Catenoid between two rings: existence, stability and response

STATEMENT

A film of molten borosilicate glass spans two coaxial rings of radius R at z = −h/2 and z = +h/2. The model takes the film as static, weightless and thin, with the same gas pressure on both sides and a uniform surface tension γ on each of its two faces. Its energy is then E = 2γA, where A is the area of the film counted once. Stationary films of the form r(z) are catenoids

r = a cosh(z/a), with neck radius a and u = h/(2a).

"Stable" means that the second variation of A is positive for every nonzero smooth normal displacement that vanishes at the rings.

1. Existence. The rings require h/R = 2u/cosh u. This has a solution for h/R ≤ 1.3255 and none above. The limit lies at u_c = 1.1997, the positive root of u tanh u = 1.

2. Stability. Below the limit there are two catenoids. The one with u < u_c is stable, the one with u > u_c is unstable.

3. Comparison with discs. Two flat discs, one in each ring, have less area than the stable catenoid when h/R > 1.0554.

4. Response. On the stable branch, with p = u tanh u < 1,

(∂ ln a/∂ ln h) at fixed R = −p/(1 − p),
(∂ ln a/∂ ln R) at fixed h = 1/(1 − p).

The film pulls each ring towards the other with the force F = 4πγa.

QUESTION

The rings have R = 10 mm and h = 10 mm, the film is the stable catenoid, and γ = 0.3 N/m is assumed. One condition is changed at a time, from this same start. What happens to the neck and to the pull if

(a) h grows by 1 percent;
(b) R grows by 1 percent;
(c) γ falls by 20 percent;
(d) h grows to 12 mm;
(e) h grows to 14 mm?

ANSWER BY REASONING

(a) On the stable branch u rises with h/R. A larger u means a larger cosh u, so a = R/cosh u falls. The neck narrows, and the pull weakens in the same proportion.

(b) Now h/R falls, and u falls with it. The ratio a/R = 1/cosh u therefore rises while R rises too. The neck widens by a larger percentage than the rings, and the pull strengthens with it.

(c) The tension multiplies the energy of every shape by the same factor, so the stationary shape stays. The neck is unchanged and the pull falls by 20 percent.

(d) The neck narrows as in (a), but by more than a straight-line estimate from the start. The slope is ∂a/∂h = −tanh u/[2(1 − p)], whose size grows with u. The new h/R lies between the disc value and the existence limit. The discs now have less area, yet the catenoid remains stable against small displacements.

(e) The new h/R exceeds the existence limit. No stationary film r(z) joins the rings, so there is no neck radius or static pull to predict.

ANSWER BY CALCULATION

Start: h/R = 1.00 gives u = 0.5894, a = 8.48 mm, p = 0.312 and F = 0.0320 N.

(a) The coefficient is −0.454, which predicts a fall of a by 0.454 percent. Solving 2u/cosh u = h/R again gives a fall of 0.459 percent. F falls by the same percentage.

(b) The coefficient is 1.45, which predicts a rise of a by 1.45 percent. Solving again gives 1.45 percent, and F rises by the same percentage.

(c) The neck stays at 8.48 mm, and F falls to 0.0256 N.

(d) The new root is u = 0.8053, so a = 7.45 mm. The neck radius has lost 1.03 mm, against 0.770 mm from the straight-line estimate. The pull falls to 0.0281 N. The catenoid has 1.11 times the area of the two discs; at the start the factor was 0.954.

(e) The ratio h/R = 1.40 is above 1.3255. At this distance a catenoid would require rings of radius at least h/1.3255 = 10.56 mm.

PROOF

Stationary shapes. The area is A = 2π ∫ r √(1 + r′²) dz. The integrand does not contain z, so r/√(1 + r′²) = a is constant. The Euler equation r r″ = 1 + r′² then becomes r″ = r/a². Together with the first integral this gives r = a cosh((z − z₀)/a). Equal radii at z = ±h/2 require z₀ = 0.

Existence. The condition R = a cosh u gives h/R = 2u/cosh u, with derivative

d(h/R)/du = 2(1 − u tanh u)/cosh u.

Since u tanh u increases from 0 without bound, the derivative changes sign once, from plus to minus, at u_c. The ratio h/R vanishes for u → 0 and for u → ∞. Hence there are two solutions below the maximum, one at it and none above.

The plot below shows the ring distance h = 2Ru/cosh u against u for R = 10 mm, with the distances at the start and in cases (d) and (e) marked. The lines for the start and (d) each meet the curve twice, once on the stable branch to the left of the maximum and once on the unstable branch to its right. The line for (e) passes above the curve, so no catenoid joins the rings there.

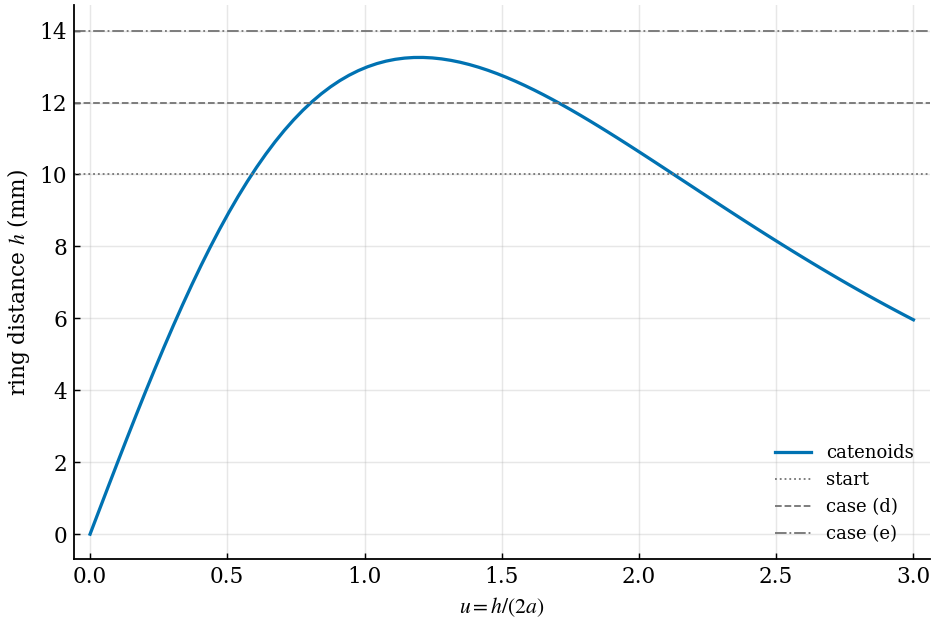

Second variation. Put t = z/a and let θ be the angle about the axis. The metric is a² cosh²t (dt² + dθ²), and the principal curvatures are ±1/(a cosh²t). A normal displacement εψ(t, θ) stretches the two principal directions by 1 ± εψ/(a cosh²t), and its slope adds ε²(ψ_t² + ψ_θ²)/2 to the area element. To order ε² the area changes by (ε²/2) δ²A, where

δ²A = ∫∫ (ψ_t² + ψ_θ² − 2ψ²/cosh²t) dt dθ, −u ≤ t ≤ u.

The even Jacobi field w = 1 − t tanh t satisfies w″ + 2w/cosh²t = 0.

For u < u_c, w is positive on the whole interval, and one may write ψ = wφ. Then

ψ_t² − 2ψ²/cosh²t = w²φ_t² + ∂(w w′φ²)/∂t.

The last term integrates to zero because φ vanishes at the rings. Thus δ²A = ∫∫ (w²φ_t² + ψ_θ²) dt dθ. This is positive unless φ_t = 0 everywhere, which makes ψ zero. The branch is stable.

For u > u_c, take ψ = u tanh u − t tanh t, which vanishes at the rings and is positive between them. Since ψ = w + k with k = u tanh u − 1, integration by parts gives

δ²A = −4πk ∫ ψ/cosh²t dt = −4π(u tanh u − 1)(u tanh²u + u − tanh u).

The integral is positive and k > 0, so δ²A < 0. The branch is unstable.

Discs. Integration gives A = 2πa²(u + sinh u cosh u). Division by the area 2πR² of the two discs gives

A/(2πR²) = tanh u + u/cosh²u,

with derivative 2(1 − u tanh u)/cosh²u, positive on the stable branch. The ratio equals 1 when 2u = 1 + e^(−2u). The left side rises and the right side falls, so there is one root, u = 0.63923. It is below u_c and gives h/R = 1.0554.

Response. From R = a cosh u and h = 2au,

d ln R = d ln a + tanh u du, d ln h = d ln a + du/u.

Setting d ln R = 0 or d ln h = 0 and eliminating du gives the two coefficients. At fixed R, dividing dA/du by dh/du gives dA/dh = 2πR/cosh u = 2πa. Hence F = dE/dh = 2γ · 2πa = 4πγa.